## Appendix: Centre-to-edge oxide thickness in a wafer stack

### Problem

A coaxial stack of silicon wafers of diameter 200 mm and thickness $w$ = 0.7 mm is oxidised at 1100 °C. The gas, at $P$ = 100 kPa, is an inert carrier with a steam mole fraction $y$ = 10 %. The pitch has been doubled from $p$ = 5 mm to 10 mm. Both faces of each wafer start with a uniform oxide of thickness $x_0$ = 10 nm.

The following are assumed parameters of a model furnace, and all numerical results belong to this model:

- linear-parabolic length $A$ = 100 nm, independent of the steam concentration $C$;
- parabolic constant $B$ = 15 nm²/s at the rim concentration $C_0$, scaling in proportion to $C$;
- water molecules consumed per unit oxide volume, $N_1$ = 4.5 × 10²² cm⁻³;
- gas diffusivity of steam, $D$ = 3 cm²/s.

(a) Derive the thickness deficit relative to the rim for weak gas depletion, and its limit for thick oxide. (b) Find the next-order correction at the centre. (c) Evaluate the deficit and decide whether each pitch meets a centre-to-edge tolerance of 1.5 nm.

### Solution

**Premises.** Let $R$ be the wafer radius, $s$ the open gap (pitch minus $w$), $h(r,t)$ the local oxide thickness and $x(t)=h(R,t)$ the rim thickness. The stack is isothermal, and the furnace flow holds $C=C_0$ at $r=R$. The reaction Si + 2 H₂O → SiO₂ + 2 H₂ conserves the number of gas molecules, and the gas between the wafers is taken to be at rest. Steam moves by quasi-steady Fickian diffusion, with $C$ treated as uniform across the gap.

**(a) Deficit.** The local growth law is

$$\frac{\partial h}{\partial t}=\frac{B}{2h+A}\,\frac{C}{C_0}. \tag{1}$$

Each of the two faces bounding a gap absorbs the flux $N_1\,\partial h/\partial t$. The steam balance on a ring is therefore

$$\frac{sD}{r}\frac{\partial}{\partial r}\left(r\frac{\partial C}{\partial r}\right)=2N_1\frac{\partial h}{\partial t}, \tag{2}$$

with $C$ regular at $r=0$. Integrating Eq. (1) in time gives

$$h^2+Ah-x_0^2-Ax_0=\frac{B}{C_0}\int_0^t C\,dt', \tag{3}$$

so the rim reaches $x$ at $t=(x-x_0)(x+x_0+A)/B$. Now integrate Eq. (2) in time and insert Eq. (3). With $\rho=r/R$ and $\nabla^2=\rho^{-1}\partial_\rho\,\rho\,\partial_\rho$,

$$\nabla^2(h^2+Ah)=8L\,(h-x_0),\qquad L=\frac{N_1BR^2}{4sDC_0}, \tag{4}$$

where $L$ is a length. The deficit $\delta=x-h$ vanishes at the rim and obeys

$$-\nabla^2\left[(2x+A)\delta-\delta^2\right]=8L\,(x-x_0-\delta). \tag{5}$$

Expand $\delta=\delta_1+\delta_2+\dots$ in powers of $L$. At first order, $-(2x+A)\nabla^2\delta_1=8L(x-x_0)$. Since $\nabla^2(1-\rho^2)=-4$,

$$\boxed{\delta_1=2L(1-\rho^2)\frac{x-x_0}{2x+A}=\frac{N_1B\,(R^2-r^2)(x-x_0)}{2sDC_0\,(2x+A)}} \tag{6}$$

To the same order, Eq. (2) gives the depletion $1-C/C_0=2L(1-\rho^2)/(2x+A)$. It is largest at the centre at $t=0$, so weak depletion means

$$\varepsilon=\frac{2L}{2x_0+A}\ll1.$$

Equation (6) can be rewritten as

$$\delta_1=\delta_\infty\left(1-\frac{2x_0+A}{2x+A}\right),\qquad \delta_\infty=\frac{N_1B\,(R^2-r^2)}{4sDC_0}. \tag{7}$$

The deficit thus rises monotonically towards the thickness-independent value $\delta_\infty$, which equals $L$ at the centre. Differentiation shows why it saturates:

$$\frac{d\delta_1}{dx}=\frac{2\delta_\infty}{2x+A}-\frac{2\delta_1}{2x+A}.$$

The first term is the fractional loss of growth rate through depletion. The second is the fractional gain from the thinner oxide, and the two cancel at $\delta_1=\delta_\infty$.

**(b) Correction.** Write $\delta_1=\Delta\,(1-\rho^2)$, with $\Delta$ the first-order centre deficit. The second-order part of Eq. (5) is $\nabla^2[(2x+A)\delta_2-\delta_1^2]=8L\delta_1$. Its regular solution vanishing at the rim is

$$(2x+A)\,\delta_2=\delta_1^2-\tfrac12L\Delta\,(3-4\rho^2+\rho^4).$$

At the centre,

$$\frac{\delta_2}{\delta_1}=-\frac{3L/2-\Delta}{2x+A}. \tag{8}$$

Because $0\le\Delta<L$, this ratio is negative, does not exceed $3\varepsilon/4$ in magnitude, and tends to zero at large $x$.

**(c) Numbers.** For an ideal gas at $T$ = 1373 K, the rim concentration is $C_0=yP/k_BT$ = 5.27 × 10¹⁷ cm⁻³. At doubled pitch $s$ = 0.93 cm. With $R$ = 10 cm and $B$ = 1.5 × 10⁻¹³ cm²/s,

- $N_1BR^2$ = 6.75 × 10¹¹ cm/s,
- $4sDC_0$ = 5.89 × 10¹⁸ s⁻¹,
- $L$ = 1.15 × 10⁻⁷ cm = **1.15 nm**.

The largest depletion is $\varepsilon$ = 1.9 %, so the correction (8) is at most 1.4 % of $\Delta$. Equation (6) gives:

| $x$ (nm) | $t$ (h) | $\Delta$ (nm) | $\Delta/L$ | $\Delta/x$ (%) |
|---|---|---|---|---|
| 50 | 0.119 | 0.459 | 0.400 | 0.917 |
| 100 | 0.350 | 0.688 | 0.600 | 0.688 |
| 300 | 2.20 | 0.950 | 0.829 | 0.317 |
| 1000 | 20.4 | 1.08 | 0.943 | 0.108 |

By Eq. (7), the deficit reaches a fraction $f$ of its limit at

$$x_f=\frac12\left(\frac{2x_0+A}{1-f}-A\right). \tag{9}$$

For $f=9/10$ this is 550 nm at either pitch. At large $x$ the relative error $\Delta/x$ falls as $L/x$.

At the original pitch the gap is 4.3 mm, giving $L$ = 2.48 nm and $\varepsilon$ = 4.1 %. Doubling the pitch multiplies the first-order deficit by $(p-w)/(2p-w)$ = 0.462, which is less than one half because the wafer thickness is unchanged.

To first order, the original pitch reaches the 1.5 nm tolerance at $f$ = 0.605, and by Eq. (9) violates it for rim oxides thicker than 102 nm. At doubled pitch the limit of 1.15 nm lies below the tolerance, which is therefore met at every oxide thickness.

The two deficit curves level off on opposite sides of the tolerance, towards $L$ = 2.48 nm at the original pitch and $L$ = 1.15 nm at doubled pitch. They show the first-order centre deficit $\Delta$ of Eq. (6) against the rim thickness $x$ on a logarithmic axis, for $x_0$ = 10 nm, $A$ = 100 nm and the same furnace conditions. Only the curve for the original pitch crosses the 1.5 nm line, at $x$ = 102 nm.

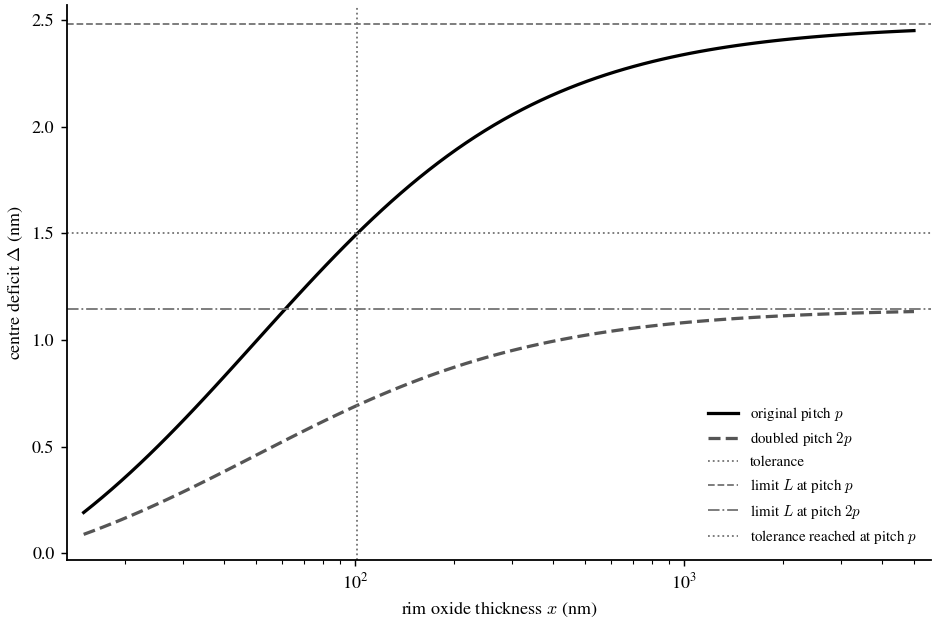

